## Appendix: Response of the Sn–Ag eutectic temperature to bismuth

**Law.** Liquid L, an Sn-rich solid α and an Ag-rich solid β coexist at fixed pressure. All molar quantities refer to one mole of atoms, and $x_L$, $x_\alpha$, $x_\beta$ are the atomic fractions of Bi. For each phase $p$ the Gibbs–Duhem relation reads

$$s_p\,dT+\sum_j x_j^{p}\,d\mu_j=0,\qquad j=\text{Sn, Ag, Bi}.$$

At equilibrium each $\mu_j$ has the same value in all three phases. Let $f_\alpha+f_\beta=1$ be the atomic fractions of the two solids into which the Bi-free eutectic liquid freezes. Subtract the solid relations, weighted by $f_i$, from the liquid one. The Sn and Ag terms then cancel to first order in Bi, because the weighted solids have the composition of the liquid. For dilute Bi obeying Henry's law, $x_i=k_ix_L$ with constant $k_i$, and $x_L\,d\mu_{\rm Bi}=RT_E\,dx_L$ to leading order. With the heat of fusion $L_E=T_E(s_L-\sum_i f_is_i)>0$, integration from $x_L=0$ gives

$$\Delta T=-\frac{RT_E^2}{L_E}\Big(x_L-\sum_i f_ix_i\Big)=-\frac{RT_E^2}{L_E}(1-K)\,x_L,\qquad K=f_\alpha k_\alpha+f_\beta k_\beta .$$

**Reference state.** The model alloy has these assumed parameters: $T_E$ = 500 K, $L_E$ = 7 kJ/mol, $k_\alpha$ = 0.4, $k_\beta$ = 0.1, and Ag atomic fractions of 0.04 in the Bi-free eutectic liquid, zero in α and 0.75 in β. The Ag balance gives $f_\beta$ = 0.0533 and $f_\alpha$ = 0.947. The liquid contains $x_L$ = 0.01.

**Question.** How does $\Delta T$ respond if one quantity changes and the others in the law stay fixed?

- (a) $x_L$ is doubled.
- (b) $k_\alpha$ rises to 0.6.
- (c) $k_\beta$ rises to 0.3, the same increment as in (b).
- (d) $L_E$ rises to 8 kJ/mol.
- (e) $k_\alpha$ rises to 1.2.

**Reasoning.** In the reference state $K<1$: the liquid holds more Bi than the solids do on average, so Bi lowers the eutectic temperature.

- (a) The law is linear in $x_L$, so the depression doubles.
- (b) More Bi enters α. The contrast between liquid and solids shrinks, and so does the depression.
- (c) The sign of the response is the same as in (b), but β carries the smaller weight. The response is smaller by the factor $f_\beta/f_\alpha$.
- (d) At fixed $T_E$ a larger $L_E$ means a larger entropy of fusion. A smaller temperature change then balances the same solute term, so the depression shrinks.
- (e) Now $K>1$: the solids hold more Bi on average than the liquid. The shift changes sign, and Bi raises the eutectic temperature.

**Calculation.** The response is $\Delta T$ minus its reference value.

| Case | $K$ | $\Delta T$ (K) | Response (K) |
|---|---|---|---|
| Reference | 0.384 | −1.83 | 0 |
| (a) | 0.384 | −3.66 | −1.83 |
| (b) | 0.573 | −1.27 | 0.562 |
| (c) | 0.395 | −1.80 | 0.0317 |
| (d) | 0.384 | −1.60 | 0.229 |
| (e) | 1.14 | 0.420 | 2.25 |

The signs agree with the reasoning. The response in (b) is 17.8 times that in (c), which equals $f_\alpha/f_\beta$. These values belong to the model alloy and hold to first order in $x_L$.

The line for $k_\alpha$ climbs much more steeply than the line for $k_\beta$ and crosses zero at $\Delta k$ = 0.651, where $K=1$. Plotted is $\Delta T$ against the increase $\Delta k$ of one coefficient from its reference value, with the other coefficient and the phase fractions held at their reference values, $x_L$ = 0.01, $T_E$ = 500 K and $L_E$ = 7 kJ/mol.

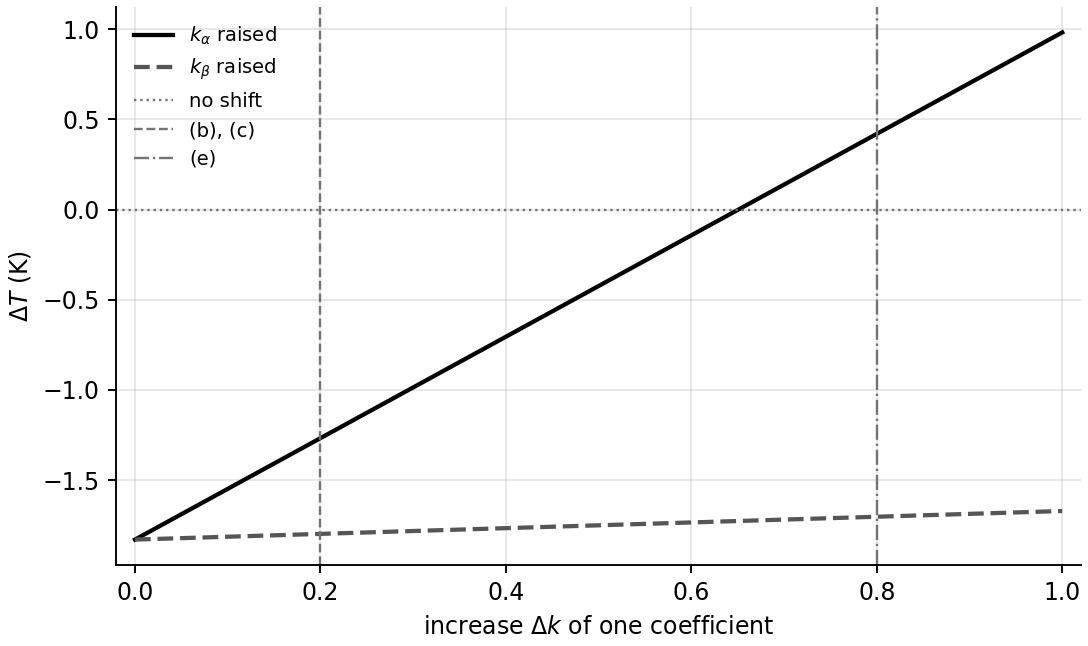

